# Counting carriers when spin is locked to momentum

**Lecturer:** Take a model bilayer-graphene channel with two valleys, labelled $\tau=\pm1$, and two spin directions, labelled $\sigma=\pm1$. Measure the wavevector $\mathbf k$ from the centre of its valley. A spin-orbit term splits the conduction band:

$$E_{\tau\sigma}(k)=Ak^2+\frac{\Delta}{2}\,(1-\tau\sigma),\qquad A=\frac{\hbar^2}{2m^*}.$$

The mass $m^*=$ 0.03 $m_e$ and the splitting $\Delta=$ 2 meV are assumed. Each pair $(\tau,\sigma)$ supplies one state per allowed $\mathbf k$. The lower branch has $\tau\sigma=+1$ and its edge at zero energy. The upper branch has $\tau\sigma=-1$ and its edge at $\Delta$.

**Student:** Where is the locking?

**Lecturer:** The crystal momentum tells you the valley, and on a given branch the valley fixes the spin. On the lower branch, $\tau=+1$ carries $\sigma=+1$ and $\tau=-1$ carries $\sigma=-1$.

We want the sheet density $n$ of electrons in these conduction branches at $T=$ 4 K, with the chemical potential $E_F$ at 1 meV above the lower edge. Electrons are independent, and the parabolas extend to all $k$. Write $\eta=E_F/k_BT$ and $\delta=\Delta/k_BT$.

## The wrong attempt

*This attempt is wrong: its degeneracy is too large, and so is its answer.*

**Student:** I have two parabolas, with edges $E_b=0$ and $E_b=\Delta$. Electrons have spin ½ and there are two valleys, so each parabola gets

$$g=g_sg_v=2\times2=4. \tag{W1}$$

A circle of radius $k$ has area $\pi k^2$, and $k^2=(E-E_b)/A$. The number of states per area below $E$ on one branch is then

$$N_b(E)=4\,\frac{\pi k^2}{(2\pi)^2}=\frac{E-E_b}{\pi A}. \tag{W2}$$

Its derivative is $1/(\pi A)$. I multiply by the Fermi function, integrate from each edge, and add the branches:

$$n_{\text{wrong}}=\frac{k_BT}{\pi A}\left[\ln(1+e^{\eta})+\ln(1+e^{\eta-\delta})\right]. \tag{W3}$$

That gives 2.60 × 10¹⁰ cm$^{-2}$.

## The symptom

**Lecturer:** Switch the spin-orbit term off in your formula. What happens at $\Delta=0$?

**Student:** The two logarithms become equal, so I get

$$n_{\text{wrong}}(\Delta=0)=\frac{2k_BT}{\pi A}\ln(1+e^\eta),$$

which is 5.11 × 10¹⁰ cm$^{-2}$.

**Lecturer:** Now count that case from scratch. At $\Delta=0$ all four pairs $(\tau,\sigma)$ have the energy $Ak^2$. It is one parabola with degeneracy 4.

**Student:** Then the density is $\dfrac{k_BT}{\pi A}\ln(1+e^\eta)$, or 2.55 × 10¹⁰ cm$^{-2}$. That is half of what my formula gives. But perhaps the limit is singular. The locking disappears at $\Delta=0$, so the degeneracy might jump there.

**Lecturer:** The degeneracy of a level does jump, from 2 to 4, because two levels merge. The total number of states at a given $\mathbf k$ cannot jump. It is the number of pairs $(\tau,\sigma)$, which is four for every $\Delta$. Your rule puts four states on the lower branch and four on the upper one. That makes eight states out of four.

**Student:** My mean energies looked fine, though. Within one branch at $T=0$ I found a mean of half the Fermi energy, measured from the edge.

**Lecturer:** A mean energy within a branch is a ratio of two integrals, and both contain the factor $g$. It cancels. At a fixed $E_F$ that check is blind to a wrong degeneracy.

## The faulty line

**Lecturer:** The fault is in (W1). Lines (W2) and (W3) follow correctly from the $g$ they were given.

**Student:** I want to defend (W1). Kramers' theorem says that with time-reversal symmetry every level of a single electron is at least doubly degenerate. My model has that symmetry, so a factor 2 for spin must be there.

**Lecturer:** The theorem holds here. Find the partner. Time reversal takes $(\tau,\mathbf k,\sigma)$ to $(-\tau,-\mathbf k,-\sigma)$. What becomes of $\tau\sigma$?

**Student:** It keeps its value, so the partner is on the same branch. But it is in the other valley, at the opposite wavevector.

**Lecturer:** And you have already counted the other valley through $g_v=2$, with all its wavevectors inside the circle. A further factor 2 counts each Kramers partner a second time.

**Student:** Yet the spin space at a fixed valley and wavevector still has two dimensions. Where did the second one go?

**Lecturer:** To the other branch. At fixed $\tau$ and $\mathbf k$, one spin direction has energy $Ak^2$ and the opposite one has $Ak^2+\Delta$. The degeneracy of the lower branch is the number of pairs with $\tau\sigma=+1$:

$$g=\sum_{\tau=\pm1}\sum_{\sigma=\pm1}\frac{1+\tau\sigma}{2}=2.$$

The same sum with $1-\tau\sigma$ gives 2 for the upper branch. In the product notation, $g_v=2$ and $g_s=1$ on each branch.

## The mended derivation

**Student:** Then derive the density with $g$ kept separate, so that I can see where it enters. And do it for a general power law, in case the parabola hides something.

**Lecturer:** Let a branch have $E=Ak^s$ in $d$ dimensions, with $A>0$ and $s>0$, and energy measured from its edge. Let $g$ be the number of states at each $\mathbf k$ on that branch, summed over valleys. In a periodic box of side $L$, each allowed $\mathbf k$ occupies a volume $(2\pi/L)^d$. A ball of radius $k$ has volume $V_dk^d$, where

$$V_d=\frac{\pi^{d/2}}{\Gamma(d/2+1)}.$$

For a large box, the number of states per volume below $E$ is therefore

$$N(E)=\frac{g\,V_d}{(2\pi)^d}\left(\frac{E}{A}\right)^{d/s}.$$

Differentiate to get the density of states:

$$D(E)=\frac{g\,V_d}{(2\pi)^d}\,\frac{d}{s}\,\frac{E^{d/s-1}}{A^{d/s}}.$$

**Student:** Next comes the Fermi function. I set $x=E/k_BT$ and let $\eta$ be the chemical potential above this edge, divided by $k_BT$:

$$n=\frac{g\,V_d}{(2\pi)^d}\,\frac{d}{s}\left(\frac{k_BT}{A}\right)^{d/s}\int_0^\infty\frac{x^{d/s-1}}{1+e^{x-\eta}}\,dx.$$

**Lecturer:** Use the Fermi–Dirac integral with the normalisation

$$F_j(\eta)=\frac{1}{\Gamma(j+1)}\int_0^\infty\frac{x^j}{1+e^{x-\eta}}\,dx.$$

With $j=d/s-1$, your integral is $\Gamma(d/s)\,F_{d/s-1}(\eta)$. Since $(d/s)\,\Gamma(d/s)=\Gamma(d/s+1)$,

$$n=\frac{g\,V_d}{(2\pi)^d}\,\Gamma\!\left(\frac ds+1\right)\left(\frac{k_BT}{A}\right)^{d/s}F_{d/s-1}(\eta).$$

**Student:** And the mean energies, where you say $g$ cancels?

**Lecturer:** In the Boltzmann limit, $e^\eta\ll1$, replace the Fermi function by $e^{\eta-x}$. Then

$$\langle E\rangle=k_BT\,\frac{\Gamma(d/s+1)}{\Gamma(d/s)}=\frac ds\,k_BT.$$

At $T=0$ the branch is filled up to $E_F$, and

$$\langle E\rangle=\frac{\int_0^{E_F}E^{d/s}\,dE}{\int_0^{E_F}E^{d/s-1}\,dE}=\frac{d}{d+s}\,E_F.$$

Neither result contains $g$. The density is proportional to it.

**Student:** For our channel $d=s=2$. So $V_2=\pi$, $\Gamma(2)=1$ and $F_0(\eta)=\ln(1+e^\eta)$. One branch contributes

$$\frac{g\,k_BT}{4\pi A}\ln(1+e^\eta).$$

With $g=2$ on each branch, and $\eta-\delta$ in place of $\eta$ on the upper one, the total is

$$n=\frac{k_BT}{2\pi A}\left[\ln(1+e^\eta)+\ln(1+e^{\eta-\delta})\right].$$

**Lecturer:** Repeat the test that broke the first attempt.

**Student:** At $\Delta=0$ the bracket is $2\ln(1+e^\eta)$, so $n=\dfrac{k_BT}{\pi A}\ln(1+e^\eta)$. That is the fourfold parabola. So the spin factor 2 is right without the spin-orbit term, and with the term it is replaced by the sum over two branches.

Which count joins the fourfold parabola when the splitting is switched off? I plot both densities against $\Delta$ at $T=$ 4 K and $E_F=$ 1 meV, with the density of the fourfold parabola as a horizontal line. The mended curve meets that line at $\Delta=0$, while the wrong one starts at twice its height and approaches it only at large splitting.

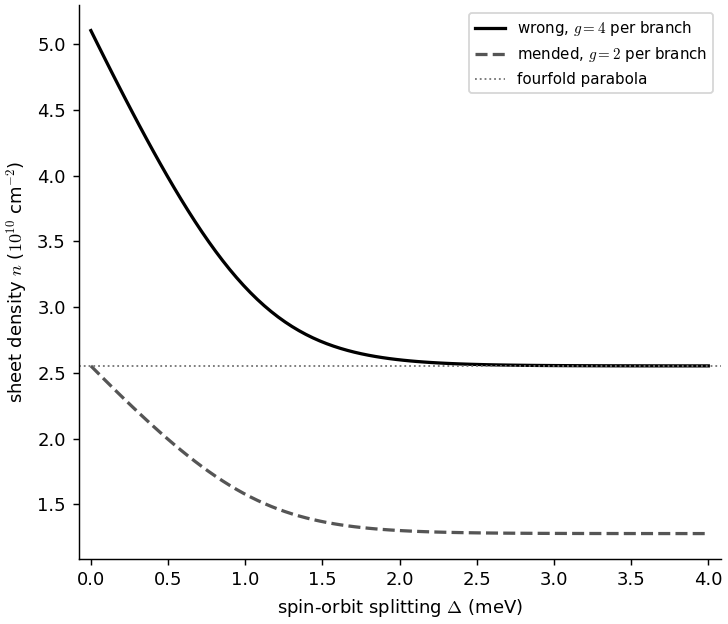

## The size of the error

**Lecturer:** Put in the numbers.

**Student:** The mended density is 1.30 × 10¹⁰ cm$^{-2}$, against 2.60 × 10¹⁰ cm$^{-2}$ before. The excess is 1.30 × 10¹⁰ cm$^{-2}$. The upper branch holds 1.78 % of the electrons. Does that share change the error factor?

**Lecturer:** No. You doubled both branches, so the ratio $n_{\text{wrong}}/n$ is 2 at every temperature and every chemical potential in this model.

**Student:** Then I have one last objection. Suppose a gate fixes the density. I no longer calculate $n$, so the slip does no harm.

**Lecturer:** It moves into the Fermi energy. Take $T=0$ and a given density $n_0=$ 10¹⁰ cm$^{-2}$, and suppose that the upper branch is empty. Setting $N(E_F)=n_0$ gives

$$E_F=\frac{4\pi A\,n_0}{g}.$$

**Student:** With $g=2$ that is $2\pi An_0=$ 0.798 meV. This is below $\Delta$, so the upper branch is indeed empty. With my $g=4$ it would be $\pi An_0=$ 0.399 meV.

**Lecturer:** And the mean energy?

**Student:** It is $E_F/2$ for $d=s=2$. The formula is unchanged, but I would feed it half the correct Fermi energy. So at fixed density the mean energy is wrong as well.

**Lecturer:** Here are the results for the model, side by side:

| Quantity | Wrong, $g=4$ per branch | Mended, $g=2$ per branch |
|---|---|---|
| $n$ at 4 K and $E_F=$ 1 meV, in cm$^{-2}$ | 2.60 × 10¹⁰ | 1.30 × 10¹⁰ |
| $E_F$ at $T=0$ and density $n_0$, in meV | 0.399 | 0.798 |
| Mean energy at $T=0$ and density $n_0$, in meV | 0.199 | 0.399 |

**Student:** So at a fixed chemical potential I count twice the electrons, and at a fixed density I get half the Fermi energy and half the mean energy.

**Lecturer:** Both follow from the one factor in (W1). List the states at a fixed $\mathbf k$, assign each of them to one branch, and read $g$ from that list.